\section*{Premises and definitions}

Atomic units are used ($\hbar=e=m_e=4\pi\varepsilon_0=1$). Two identical neutral molecules $A$ and $B$ are held a distance $r$ apart along the $z$ axis, in a uniform static field $\mathbf F$. We seek the interaction-induced change of their polarisability through order $r^{-6}$.

\textbf{P1.} Each molecule is spherical: its Hamiltonian is invariant under rotations and inversion, and it occupies a nondegenerate ground state. Its dipole operator $\boldsymbol\mu$ couples to the field through $-\boldsymbol\mu\cdot\mathbf F$. All field dependence is understood as a power series in $\mathbf F$.

\textbf{P2.} The molecules neither overlap nor exchange electrons. They interact through the dipole--dipole operator
\begin{equation}\label{eq:V}
V=-\frac{1}{r^3}\sum_{j=x,y,z}t_j\,\mu_j^A\mu_j^B,\qquad (t_x,t_y,t_z)=(-1,-1,2),\qquad \sum_j t_j^2=6,
\end{equation}
which is treated to second order in Rayleigh--Schr\"odinger perturbation theory. Here $t_j\mu_j^B/r^3$ is component $j$ of the field that $B$ produces at $A$.

The pair has a centre of inversion, so its interaction energy $E$ is even in $\mathbf F$. Axial symmetry makes the incremental polarisability tensor diagonal in $x,y,z$. It therefore suffices to put the field along one axis $k$ and to define $\Delta\alpha_k$ by
\begin{equation}\label{eq:def}
E(F)=E(0)-\tfrac12\Delta\alpha_kF^2+O(F^4).
\end{equation}
With $\Delta\alpha_\parallel=\Delta\alpha_z$ and $\Delta\alpha_\perp=\Delta\alpha_x=\Delta\alpha_y$, the mean and the anisotropy are
\begin{equation}\label{eq:inv}
\Delta\bar\alpha=\tfrac13\left(\Delta\alpha_\parallel+2\Delta\alpha_\perp\right),\qquad
\Delta\alpha_{\rm an}=\Delta\alpha_\parallel-\Delta\alpha_\perp .
\end{equation}

\section*{One molecule in the field}

By P1 the energy of an isolated molecule is a function of $F^2$:
\begin{equation}\label{eq:W}
W(\mathbf F)=W(0)-\tfrac12\alpha F^2-\tfrac1{24}\gamma F^4+O(F^6).
\end{equation}
This fixes the convention for the polarisability $\alpha$ and the second hyperpolarisability $\gamma$. The mean dipole lies along the field and has the value $p=-dW/dF=\alpha F+\gamma F^3/6+\dots$ The response to a small additional field is, through order $F^2$,
\begin{equation}
-\frac{\partial^2W}{\partial F_j\,\partial F_l}=\alpha\,\delta_{jl}+\frac{\gamma}{6}\left(F^2\delta_{jl}+2F_jF_l\right).
\end{equation}
For a field along $k$ this tensor is diagonal, with elements
\begin{equation}\label{eq:aj}
\alpha_j(F)=\alpha+\delta\alpha_j,\qquad \delta\alpha_j=\frac{\gamma F^2}{6}\,(1+2\delta_{jk}).
\end{equation}

Take the states $|n\rangle$ of the molecule \emph{in the field} as the unperturbed basis. Write $\epsilon_n>0$ for their excitation energies and $m_{jn}=|\langle n|\mu_j|0\rangle|^2$ for their transition strengths; both depend on $F$. Sums over $n$ exclude the ground state and include any continuum. Second-order perturbation theory in the additional field, and completeness of the states, give respectively
\begin{equation}\label{eq:sums}
\alpha_j(F)=2\sum_n\frac{m_{jn}}{\epsilon_n},\qquad
M_j(F)\equiv\sum_n m_{jn}=\langle\mu_j^2\rangle-\langle\mu_j\rangle^2 .
\end{equation}
Thus $M_j$ is the variance of the dipole component $j$.

The two reflections that reverse the axes normal to the field remain symmetries, and the states are chosen as eigenstates of both. Under these reflections $\mu_x$, $\mu_y$ and $\mu_z$ have three different pairs of signs. Hence each excited state is reached from the ground state by at most one component of $\boldsymbol\mu$.

\section*{First order and induction}

The first-order energy is the expectation value of \eqref{eq:V} in the product ground state. Through order $F^2$,
\begin{equation}
E^{(1)}=-\frac{t_kp^2}{r^3}=-\frac{t_k\alpha^2F^2}{r^3}.
\end{equation}
The second-order energy splits into induction, with one molecule excited in the intermediate state, and dispersion, with both excited. For induction the matrix element is $\langle n0|V|00\rangle=-t_kp\,\langle n|\mu_k|0\rangle/r^3$. Either molecule can be the excited one, so by \eqref{eq:sums}, again through order $F^2$,
\begin{equation}
E_{\rm ind}=-\frac{2t_k^2p^2}{r^6}\sum_n\frac{m_{kn}}{\epsilon_n}
=-\frac{t_k^2p^2\alpha_k(F)}{r^6}=-\frac{t_k^2\alpha^3F^2}{r^6}.
\end{equation}
Comparison with \eqref{eq:def} gives the dipole--induced-dipole (DID) part,
\begin{equation}\label{eq:did}
\Delta\alpha_k^{\rm DID}=\frac{2t_k\alpha^2}{r^3}+\frac{2t_k^2\alpha^3}{r^6}.
\end{equation}
In these two energies $\gamma$ first appears at order $F^4$, so it does not enter \eqref{eq:did}.

\section*{Dispersion in the field}

With both molecules excited, the matrix element is
\begin{equation}
\langle nn'|V|00\rangle=-\frac1{r^3}\sum_jt_j\,\langle n|\mu_j|0\rangle\langle n'|\mu_j|0\rangle .
\end{equation}
By the reflection argument at most one term is nonzero. The square therefore has no cross terms, and
\begin{equation}\label{eq:disp}
E_{\rm disp}=-\frac1{r^6}\sum_jt_j^2\sum_{n,n'}\frac{m_{jn}m_{jn'}}{\epsilon_n+\epsilon_{n'}} .
\end{equation}
At $F=0$ this defines the dispersion coefficient, $E_{\rm disp}=-C_6/r^6$.

To separate the molecules, use the identity
\begin{equation}
\frac1{\epsilon+\epsilon'}=\frac2\pi\int_0^\infty\frac{\epsilon\,\epsilon'\,d\omega}{(\epsilon^2+\omega^2)(\epsilon'^2+\omega^2)},\qquad \epsilon,\epsilon'>0,
\end{equation}
which follows from partial fractions and $\int_0^\infty d\omega/(\epsilon^2+\omega^2)=\pi/(2\epsilon)$. Then
\begin{equation}\label{eq:cp}
E_{\rm disp}=-\frac1{2\pi r^6}\sum_jt_j^2\int_0^\infty\alpha_j(\mathrm i\omega;F)^2\,d\omega,\qquad
\alpha_j(\mathrm i\omega;F)=2\sum_n\frac{\epsilon_nm_{jn}}{\epsilon_n^2+\omega^2}.
\end{equation}
The polarisability at imaginary frequency is even in $F$ by inversion symmetry, and its two components normal to the field are equal. Its expansion defines a longitudinal and a transverse hyperpolarisability:
\begin{equation}\label{eq:gw}
\alpha_j(\mathrm i\omega;F)=\alpha(\mathrm i\omega)+\tfrac12F^2\left[\delta_{jk}\,\gamma_L(\mathrm i\omega)+(1-\delta_{jk})\,\gamma_T(\mathrm i\omega)\right]+O(F^4).
\end{equation}
By \eqref{eq:aj}, $\gamma_L(0)=\gamma$ and $\gamma_T(0)=\gamma/3$. Insert \eqref{eq:gw} in \eqref{eq:cp}, collect the $F^2$ term, and use $\sum_{j\ne k}t_j^2=6-t_k^2$:
\begin{equation}\label{eq:gen}
\Delta\alpha_k^{\rm disp}=\frac1{\pi r^6}\int_0^\infty\alpha(\mathrm i\omega)\left[t_k^2\,\gamma_L(\mathrm i\omega)+(6-t_k^2)\,\gamma_T(\mathrm i\omega)\right]d\omega .
\end{equation}
This rests on P1 and P2 alone. Dispersion enters the pair polarisability through the hyperpolarisability, at the same order in $r$ as induction. It drops out for molecules with linear response, $\gamma_L=\gamma_T=0$.

\section*{Closure}

Two further premises reduce \eqref{eq:gen} to static quantities.

\textbf{P3 (closure).} For each axis $j$, all excitation energies reached by $\mu_j$ are replaced by one mean energy $U_j(F)$, chosen to reproduce the static polarisability. By \eqref{eq:sums},
\begin{equation}\label{eq:U}
\alpha_j=\frac{2M_j}{U_j}.
\end{equation}
The double sum in \eqref{eq:disp} becomes $M_j^2/(2U_j)=M_j\alpha_j/4$, so that
\begin{equation}\label{eq:clos}
E_{\rm disp}=-\frac14\sum_j\alpha_j(F)\,\frac{t_j^2M_j(F)}{r^6}.
\end{equation}
The factor $t_j^2M_j/r^6$ is the variance of the field component $j$ that one molecule produces at the other. The dispersion energy is thus a polarisability times a mean-square fluctuating field. At $F=0$ the three axes are equivalent, $M_j=M$ and $U_j=U$, and
\begin{equation}\label{eq:C6}
C_6=\tfrac32M\alpha=\tfrac34U\alpha^2,\qquad M=\frac{2C_6}{3\alpha}.
\end{equation}

The static $\gamma$ fixes the change of the ratio $M_j/U_j$, whereas \eqref{eq:clos} needs the change of $M_j$ as well. The last premise supplies it.

\textbf{P4 (fixed fluctuations).} Through order $F^2$ the applied field shifts the mean energies $U_j$ and leaves the dipole variances at $M_j=M$.

The field dependence of \eqref{eq:clos} then lies in $\alpha_j(F)$. From \eqref{eq:aj},
\begin{equation}
E_{\rm disp}(F)-E_{\rm disp}(0)=-\frac{M\gamma F^2}{24\,r^6}\sum_jt_j^2(1+2\delta_{jk})
=-\frac{M\gamma F^2}{12\,r^6}\,(3+t_k^2).
\end{equation}
Compare with \eqref{eq:def} and eliminate $M$ by \eqref{eq:C6}:
\begin{equation}\label{eq:dk}
\Delta\alpha_k^{\rm disp}=\frac{3+t_k^2}{9}\,\frac{\gamma C_6}{\alpha\,r^6}.
\end{equation}

The frequency integral gives the same result. Under P3, $\alpha_j(\mathrm i\omega;F)=2M_jU_j/(U_j^2+\omega^2)$, and under P4, $\delta U_j/U=-\delta\alpha_j/\alpha$. Differentiating with respect to $U_j$ and setting $y=\omega/U$,
\begin{equation}
\alpha(\mathrm i\omega)=\frac{\alpha}{1+y^2},\qquad
\gamma_L(\mathrm i\omega)=3\gamma_T(\mathrm i\omega)=\gamma\,\frac{1-y^2}{(1+y^2)^2}.
\end{equation}
Since $\int_0^\infty(1-y^2)(1+y^2)^{-3}\,dy=\pi/8$,
\begin{equation}
\int_0^\infty\alpha(\mathrm i\omega)\,\gamma_L(\mathrm i\omega)\,d\omega=\frac{\pi}{8}\,U\alpha\gamma=\frac{\pi\gamma C_6}{6\alpha}.
\end{equation}
The bracket in \eqref{eq:gen} equals $\tfrac23(3+t_k^2)\gamma_L$, and \eqref{eq:dk} follows again.

\section*{Result}

Add \eqref{eq:did} and \eqref{eq:dk}, with $t_k=2$ along the pair axis and $t_k=-1$ across it:
\begin{align}
\Delta\alpha_\parallel&=\frac{4\alpha^2}{r^3}+\left(8\alpha^3+\frac{7\gamma C_6}{9\alpha}\right)\frac1{r^6},\\
\Delta\alpha_\perp&=-\frac{2\alpha^2}{r^3}+\left(2\alpha^3+\frac{4\gamma C_6}{9\alpha}\right)\frac1{r^6}.
\end{align}
The combinations \eqref{eq:inv} are, under P1--P4 and through order $r^{-6}$,
\begin{equation}\label{eq:mean}
\boxed{\;\Delta\bar\alpha=\left(4\alpha^3+\frac{5\gamma C_6}{9\alpha}\right)\frac1{r^6}\;}
\end{equation}
\begin{equation}\label{eq:an}
\boxed{\;\Delta\alpha_{\rm an}=\frac{6\alpha^2}{r^3}+\left(6\alpha^3+\frac{\gamma C_6}{3\alpha}\right)\frac1{r^6}\;}
\end{equation}
The $r^{-3}$ term cancels in the mean because $\sum_jt_j=0$. Dispersion therefore contributes to the leading term of the mean and to the second term of the anisotropy. Both contributions have the sign of $\gamma$, and they stand in the ratio $5:3$.

The fractions $5/9$ and $1/3$ depend on P4 as well as on closure. To see this, replace P4 by $\delta M_j/M=\eta\,\delta\alpha_j/\alpha$ with a constant $\eta$. Then
\begin{equation}
\delta(M_j\alpha_j)=(1+\eta)\,M\,\delta\alpha_j ,
\end{equation}
so by \eqref{eq:clos} both dispersion terms are multiplied by $1+\eta$, and their ratio is unchanged. P4 is the case $\eta=0$. Holding $U_j$ fixed gives $\eta=1$ by \eqref{eq:U}. For nonrelativistic particles in local potentials, the Thomas--Reiche--Kuhn rule makes $2\sum_n\epsilon_nm_{jn}$ independent of $F$. Imposing this on its closure value $2U_jM_j=4M_j^2/\alpha_j$, in place of P4, gives $\eta=1/2$ and the fractions $5/6$ and $1/2$.

\section*{Illustration: an isotropic model of H$_2$--H$_2$}

Each H$_2$ molecule is replaced, before the two are coupled, by a spherical partner whose $\alpha$, $\gamma$ and $C_6$ stand for orientational averages. We assume the round model values $\alpha=5.4$, $\gamma=700$ and $C_6=12$ in atomic units; the numbers below are those of this model.

Equation \eqref{eq:C6} gives a mean excitation energy $U=0.549$ hartree and a dipole variance $M=1.48$ a.u. The $r^{-3}$ coefficient of the anisotropy is $6\alpha^2=175.0$ a.u. The $r^{-6}$ coefficients of \eqref{eq:mean} and \eqref{eq:an}, in atomic units, are:

\begin{center}
\begin{tabular}{lcccc}
\hline
 & DID & dispersion & sum & dispersion share\\
\hline
mean & 629.9 & 864.2 & 1494 & 58\,\%\\
anisotropy & 944.8 & 518.5 & 1463 & 35\,\%\\
\hline
\end{tabular}
\end{center}

With $\eta=1/2$ in place of P4, the two sums would be 1926 and 1723 a.u.

At $r=7$ bohr (0.370 nm), equations \eqref{eq:mean} and \eqref{eq:an} give $\Delta\bar\alpha=0.0127$ a.u. and $\Delta\alpha_{\rm an}=0.523$ a.u. The dispersion--hyperpolarisability term supplies more than half of the model's mean increment. It supplies 0.84\,\% of the anisotropy at this separation, where the $r^{-3}$ term accounts for 97.6\,\%.

Equations \eqref{eq:mean} and \eqref{eq:an} are plotted against the separation on logarithmic axes for $\alpha=5.4$, $\gamma=700$ and $C_6=12$ a.u., with a vertical line at the worked example, $r=7$ bohr. The mean and its DID part both fall as $r^{-6}$, so dispersion raises the mean by the same factor of 2.4 at every separation. The anisotropy falls nearly as $r^{-3}$, and its dispersion part, which falls as $r^{-6}$, becomes an ever smaller fraction of it as the molecules move apart.

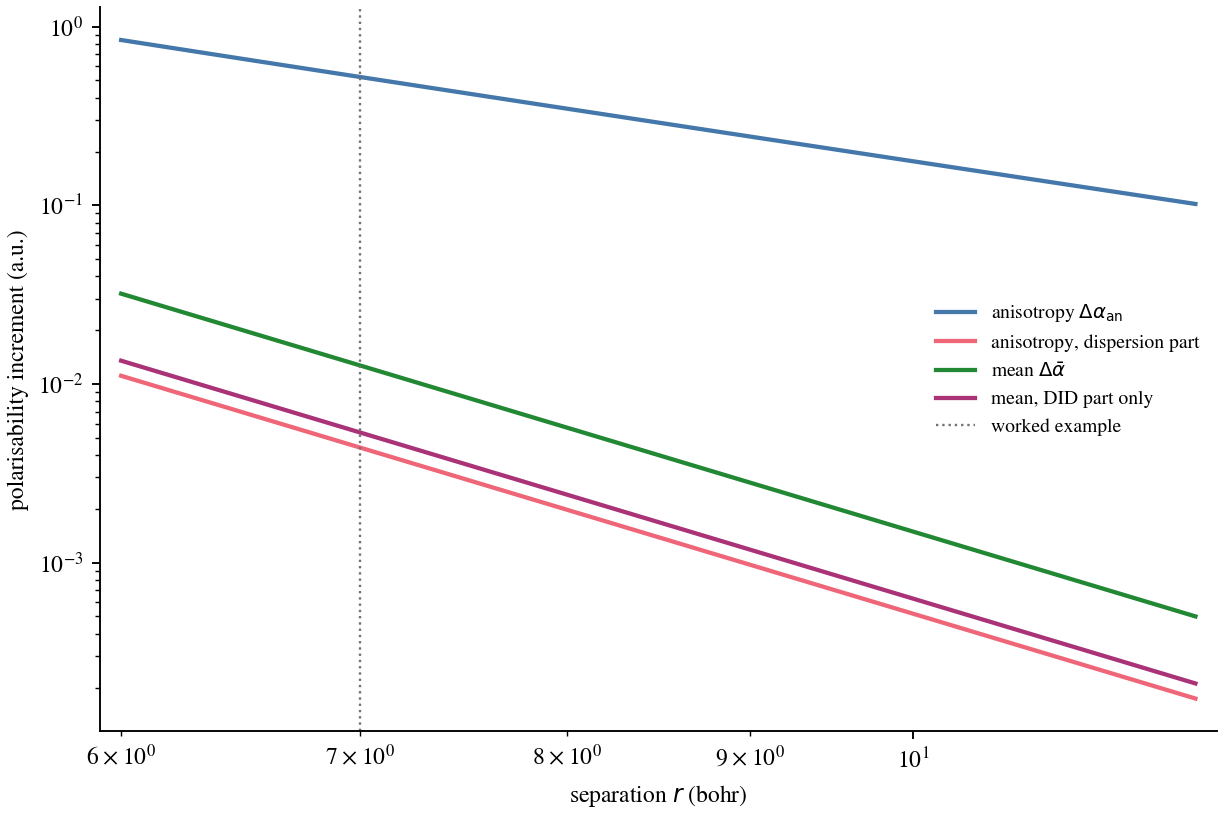

